# Boosting one vector in a Dirac trace

**Claim:** "A trace of Dirac matrices contracted with four-vectors is Lorentz invariant, so boosting $b$ cannot change $\mathrm{tr}(\slashed a\slashed b\slashed a\slashed b)$."

Here $\slashed a=a_\mu\gamma^\mu$, and $a\cdot b=a^0b^0-\mathbf a\cdot\mathbf b$. The trace can be found without multiplying matrices: join the four factors in pairs in every possible way, write a scalar product for each arc, give each crossing a minus sign, add the results and multiply by 4. Panel (a) lists the three pairings; the other panels map their values as $b$ varies and $a$ stays fixed.

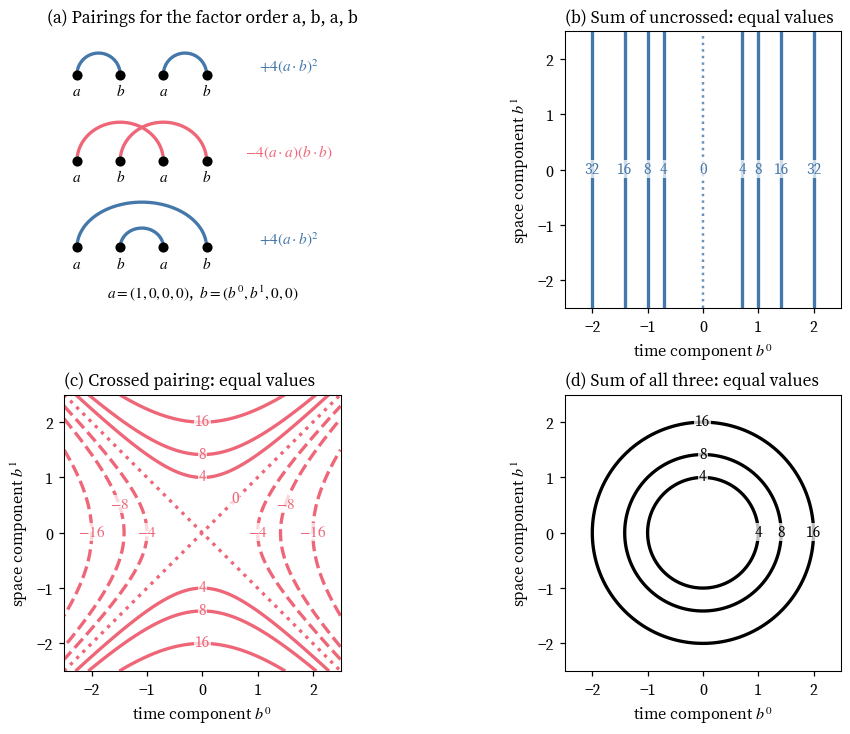

**What limits it:** the circles in (d). A boost of $b$ along the drawn space direction keeps $b\cdot b$ fixed, so it slides $b$ along a hyperbola in (c). Start at $b^0=1$, $b^1=0$ and follow the dashed curve up to $b^1=1$, where $b^0\approx1.4$. Now find both points in (d): the first lies on the innermost circle, the second between the outer two.

The crossed pairing has not changed along this path. The whole increase comes from the uncrossed pairings, and its size is the difference between the two vertical lines in (b) on which the path starts and ends. Added to the starting value in (d), it makes the trace three times as large.

The invariance holds when $a$ and $b$ are boosted together. Holding $a=(1,0,0,0)$ fixed singles out a time direction, and $a\cdot b$ measures $b$ against it.

The order of the factors decides whether this matters. For $a,a,b,b$, the crossed pairing gives $-4(a\cdot b)^2$ and the nested one $+4(a\cdot b)^2$. They cancel, leaving $4(a\cdot a)(b\cdot b)$. Its map is panel (c) with every sign reversed, and for that order the claim is true even when $b$ is boosted alone.